# How far does a heated spot push the rest of a membrane sideways?

**Question.** I expose a silicon carbide membrane 1 µm thick with an electron beam. One spot takes up 100 nJ as heat, and this heat sits within 10 µm of the spot's centre when I write the next feature 20 µm from that centre. The heated material expands and pushes its surroundings outward. How large is the placement error of the next feature? I know the deposited energy but not the temperature profile inside the spot. Do I need the profile?

---

**Answer.** You don't need the profile, provided that it is axisymmetric and that all the heat lies closer to the centre than the point you ask about. In a large thin plate in plane stress, the outward displacement at distance $r$ from the centre is then

$$u(r)=\frac{(1+\nu)\,\alpha E}{2\pi\rho c d\,r}.$$

Here $E$ is the deposited heat, $d$ the thickness, $\rho$ the density, $c$ the specific heat per mass, $\alpha$ the linear expansion coefficient and $\nu$ Poisson's ratio. Two derivations follow. The first solves the equilibrium equation, and the second uses a reciprocal theorem and never solves for the hot state.

## Conventions

The plate is flat, uniform and elastically isotropic. Polar coordinates $(r,\varphi)$ are centred on the spot, and $u$ is positive outward. Tensile stress is positive, $Y$ is Young's modulus, and $\theta$ is the temperature rise above the initial uniform temperature. The rise is uniform through the thickness. Displacements and stresses are counted from the state before heating.

Plane stress means that the stress components on planes parallel to the faces vanish. Hooke's law with thermal expansion then reads

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\varphi}{Y}+\alpha\theta,\qquad
\varepsilon_\varphi=\frac{\sigma_\varphi-\nu\sigma_r}{Y}+\alpha\theta .$$

With constant $\rho$ and $c$, and with the work of the stresses left out of the heat balance, the deposited energy fixes the integral of the temperature rise:

$$E=\rho c\, d\int\theta\,dA. \tag{1}$$

## Route 1: solve the equilibrium equation

For an axisymmetric temperature rise $\theta(r)$ the displacement is radial, and the strains are

$$\varepsilon_r=u',\qquad \varepsilon_\varphi=\frac{u}{r}.$$

Solving Hooke's law for the stresses gives

$$\sigma_r=\frac{Y}{1-\nu^2}\left[u'+\nu\frac ur-(1+\nu)\alpha\theta\right],$$

$$\sigma_\varphi=\frac{Y}{1-\nu^2}\left[\frac ur+\nu u'-(1+\nu)\alpha\theta\right].$$

No body force acts, so static radial equilibrium requires

$$\sigma_r'+\frac{\sigma_r-\sigma_\varphi}{r}=0.$$

Insert the stresses and divide by $Y/(1-\nu^2)$:

$$u''+\nu\left(\frac{u'}r-\frac u{r^2}\right)-(1+\nu)\alpha\theta'+(1-\nu)\left(\frac{u'}r-\frac u{r^2}\right)=0.$$

The two brackets are equal, and their coefficients add to 1. What remains can be written as a total derivative:

$$\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=(1+\nu)\alpha\,\theta'. \tag{2}$$

One integration gives

$$\frac1r\frac{d(ru)}{dr}=(1+\nu)\alpha\theta+2C_1 .$$

This first integral also holds across a sharp edge of the heated region. To see this, write

$$u'+\frac ur-(1+\nu)\alpha\theta=\frac{1-\nu^2}{Y}\sigma_r+(1-\nu)\frac ur .$$

Both terms on the right are continuous at the edge, because the material stays joined and the radial traction balances. The constant $C_1$ is therefore the same on both sides of a temperature jump.

Multiply by $r$ and integrate again:

$$u(r)=\frac{(1+\nu)\alpha}{r}\int_0^r\theta(s)\,s\,ds+C_1r+\frac{C_2}{r}.$$

Two conditions fix the constants.

- **At the centre.** For bounded $\theta$ the integral vanishes at least as fast as $r^2$, so the first term vanishes at $r=0$. The displacement must vanish there too, which gives $C_2=0$.
- **Far away.** Beyond the heated region the integral has reached its full value, and $u=C_1r+K/r$ with a constant $K$. The radial stress is then
$$\sigma_r=\frac{YC_1}{1-\nu}-\frac{YK}{(1+\nu)r^2}.$$
The stress vanishes at infinity, so $C_1=0$.

The displacement at every radius, inside the heated region or outside it, is therefore

$$u(r)=\frac{(1+\nu)\alpha}{r}\int_0^r\theta(s)\,s\,ds. \tag{3}$$

Outside the heated region, equation (1) with $dA=2\pi s\,ds$ gives

$$\int_0^r\theta(s)\,s\,ds=\frac{E}{2\pi\rho cd},$$

and hence

$$u(r)=\frac Kr,\qquad K=\frac{(1+\nu)\alpha E}{2\pi\rho cd}. \tag{4}$$

The profile has entered through its integral alone. A flat profile $\theta_0$ and a dome $2\theta_0(1-s^2/a^2)$, both ending at radius $a$, contain the same heat. They produce the same displacement for $r\ge a$, although the dome is twice as hot at its centre.

## Route 2: load a cold plate with a ring of force

This route compares two states of the same plate.

**The hot state** has temperature rise $\theta$, stress $\sigma$ and strain $\varepsilon$. No external force acts on it. Its displacement is the unknown.

**The cold state**, marked by a star, has no temperature rise. A radial force $p$ per unit area acts outward on the cylindrical surface $r=R$ inside the material. This state is simple enough to write down.

### The cold state

Try a displacement that is continuous at the ring:

$$u^*=Br\quad(r<R),\qquad u^*=\frac{BR^2}{r}\quad(r>R).$$

Inside the ring both strains equal $B$, and the stress is uniform:

$$\sigma_r^*=\sigma_\varphi^*=\frac{YB}{1-\nu}.$$

Outside the ring the strains are equal and opposite, and so are the stresses:

$$\sigma_r^*=-\frac{YBR^2}{(1+\nu)r^2},\qquad \sigma_\varphi^*=+\frac{YBR^2}{(1+\nu)r^2}.$$

The inner field is in equilibrium because it is uniform and isotropic in the plane. For the outer field, $\sigma_r^{*\prime}$ and $(\sigma_r^*-\sigma_\varphi^*)/r$ have equal size and opposite sign, so they cancel. At the ring, the applied force balances the jump in radial stress:

$$p=\sigma_r^*(R^-)-\sigma_r^*(R^+)=YB\left(\frac1{1-\nu}+\frac1{1+\nu}\right)=\frac{2YB}{1-\nu^2}.$$

Eliminating $B$ gives the sum of the two in-plane stresses:

$$\sigma_r^*+\sigma_\varphi^*=\begin{cases}(1+\nu)\,p & r<R\\[2pt] 0 & r>R.\end{cases} \tag{5}$$

### The reciprocal relation

The principle of virtual work says the following. If a stress field balances a set of loads, its integral against the strain of any continuous small displacement equals the work of those loads on that displacement. Apply it twice to a large disc cut from the plate at radius $L$.

First take the cold stress with the hot displacement. The load is the ring force:

$$\int\sigma^*\!:\varepsilon\,dV=p\,d\oint u_r\,R\,d\varphi+W_1(L).$$

Then take the hot stress with the cold displacement. The hot state has no load inside the disc:

$$\int\sigma:\varepsilon^*\,dV=W_2(L).$$

$W_1$ and $W_2$ are the works of the tractions at the cut, and both vanish as $L\to\infty$:

- $W_1$ is proportional to $L\,\sigma_r^*(L)$ times the mean of $u_r$ on the cut. Since $\sigma_r^*\propto1/L^2$, it scales as that mean divided by $L$. This ratio is the mean hoop strain, because the remaining part of the hoop strain, $\partial_\varphi u_\varphi/L$, averages to zero around a circle. The hot stress vanishes at infinity and $\theta=0$ there, so the hoop strain vanishes too.
- $W_2$ is proportional to $L\,u^*(L)$ times the mean of $\sigma_r$ on the cut. Since $u^*\propto1/L$, it scales as that mean stress, which vanishes.

Now subtract the two equations. The hot strain is an elastic part plus $\alpha\theta$ in each in-plane direction, while the cold strain is purely elastic. The elastic parts cancel in the difference because the elastic compliance is symmetric. What remains is

$$p\,d\oint u_r\,R\,d\varphi=\int\alpha\theta\,(\sigma_r^*+\sigma_\varphi^*)\,dV. \tag{6}$$

### The result

Insert (5) into (6). Heat outside the ring drops out, and heat inside it is weighted by a constant:

$$p\,d\,2\pi R\,\bar u(R)=(1+\nu)\,p\,\alpha\int_{r<R}\theta\,dV .$$

The bar denotes the mean of the radial displacement around the circle. If all the heat lies inside the ring, the last integral is $E/(\rho c)$, and $p$ cancels:

$$\bar u(R)=\frac{(1+\nu)\alpha E}{2\pi\rho cd\,R}. \tag{7}$$

For axisymmetric heat, $u_r$ is the same all around the circle and equals its mean. Since $R$ was arbitrary, (7) is the result (4).

This route shows why the profile drops out. The stress sum in (5) is the weight with which each heated element contributes, and it is uniform inside the ring.

Equation (7) also covers heat that is not axisymmetric. Take a small axisymmetric spot displaced by $h<R$ from the centre of the circle. Its field points away from the spot and has size $K$ divided by the distance from it. The radial component on the circle is

$$u_r=K\,\frac{R-h\cos\varphi}{R^2+h^2-2Rh\cos\varphi}.$$

It varies with $\varphi$, yet its mean is $K/R$, as (7) demands.

## A check on the factor $(1+\nu)$

Take a uniformly heated disc of radius $a$ and rise $\theta_0$. Cut it out, let it expand, and press it back into its hole with pressure $q$ on the rim. The disc's rim moves outward by

$$a\left[\alpha\theta_0-\frac{(1-\nu)q}{Y}\right],$$

and the edge of the hole moves outward by $a(1+\nu)q/Y$. The two must agree, so $q=Y\alpha\theta_0/2$ and

$$u(a)=\frac{1+\nu}{2}\,\alpha\theta_0\,a .$$

The surrounding plate thus reduces the free expansion $\alpha\theta_0a$ by the factor $(1+\nu)/2$. With $E=\rho cd\,\pi a^2\theta_0$, equation (4) gives the same value at $r=a$.

## Your numbers

I represent your membrane by a model plate with assumed constants: $\alpha$ = 4 × 10⁻⁶ per kelvin, $\nu$ = 0.2, $\rho$ = 3 g/cm³ and $c$ = 0.7 J/(g K). The values below belong to this model and are not measured properties of silicon carbide.

The constant in (4) is $K$ = 36.4 nm µm. Dividing it by the distance gives:

| Distance from the spot centre (µm) | Outward displacement (nm) |
|---|---|
| 20 | 1.82 |
| 50 | 0.728 |
| 100 | 0.364 |

The mean temperature rise over the disc of radius 10 µm is 152 K. Redistributing the same heat axisymmetrically within that disc changes the local temperatures but none of the displacements in the table.

**Direction of the error.** Suppose the beam writes at laboratory distance $r$ while the membrane is displaced. To first order in $u$, it hits material whose rest position is $r-u(r)$. When the membrane has cooled and returned elastically, the feature sits there. The placement error therefore has size $u(r)$ and points *toward* the heated spot, although the hot material moved outward. This counts the first spot's heat and leaves out the heat of the new exposure. For your feature at 20 µm the model gives an error of 1.82 nm.

**If the heat has spread.** Equation (3) still applies, and it amounts to (4) with $E$ replaced by the heat contained within $r$. For a Gaussian rise $\theta\propto e^{-s^2/w^2}$ this multiplies (4) by

$$1-e^{-r^2/w^2}.$$

The factor is 0.982 at $w=r/2$ and 0.632 at $w=r$.

The wider the heat has spread, the farther out the displacement joins the curve $K/r$. The plot compares heat held within 10 µm of the centre with Gaussian rises of $w$ = 20 µm and 40 µm, all for 100 nJ in the model plate of thickness 1 µm. Closer to the spot the Gaussian curves stay below $K/r$ and pass through a maximum, because part of the heat lies outside $r$.

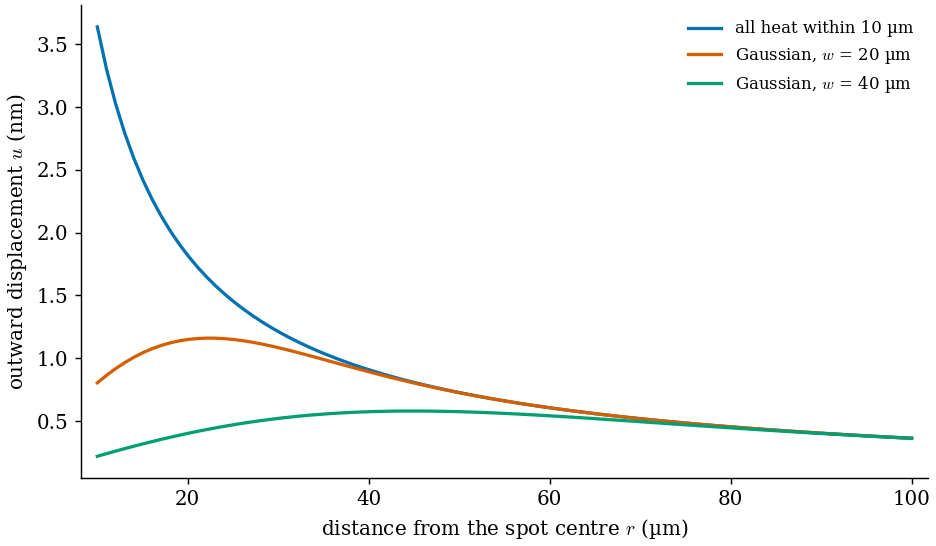

## What each route assumes

**Both routes** assume:

- a flat plate in plane stress, with a temperature rise uniform through the thickness and no bending or buckling;
- small strains and linear, isotropic elasticity, with $Y$, $\nu$ and $\alpha$ uniform and independent of temperature;
- static equilibrium at the moment considered;
- the heat balance (1), with all of $E$ still in the membrane and, for the final formula, still within the radius considered;
- stress from the heating that vanishes far away.

The last premise replaces your frame by an infinite plate. If a rigid circular frame of radius $b$, centred on the spot, holds the membrane, the condition becomes $u(b)=0$. Route 1 then gives $C_1=-K/b^2$ and, outside the heated region,

$$u(r)=K\left(\frac1r-\frac r{b^2}\right).$$

The frame lowers the displacement by the fraction $r^2/b^2$. For an assumed frame radius of 1 mm, this fraction is 4.00 × 10⁻⁴ at 20 µm. "Large plate" therefore means $r^2\ll b^2$ for this frame.

**Route 1 also** assumes an axisymmetric temperature rise from the start, since this reduces equilibrium to one ordinary differential equation. It requires a bounded temperature and zero displacement at the centre.

**Route 2 also** uses the symmetry of the elastic compliance, without which the elastic terms in the two work integrals would not cancel. It needs axisymmetric heat in its last step alone, where the mean displacement around the circle becomes the displacement at each point. Without that symmetry, (7) still gives the mean.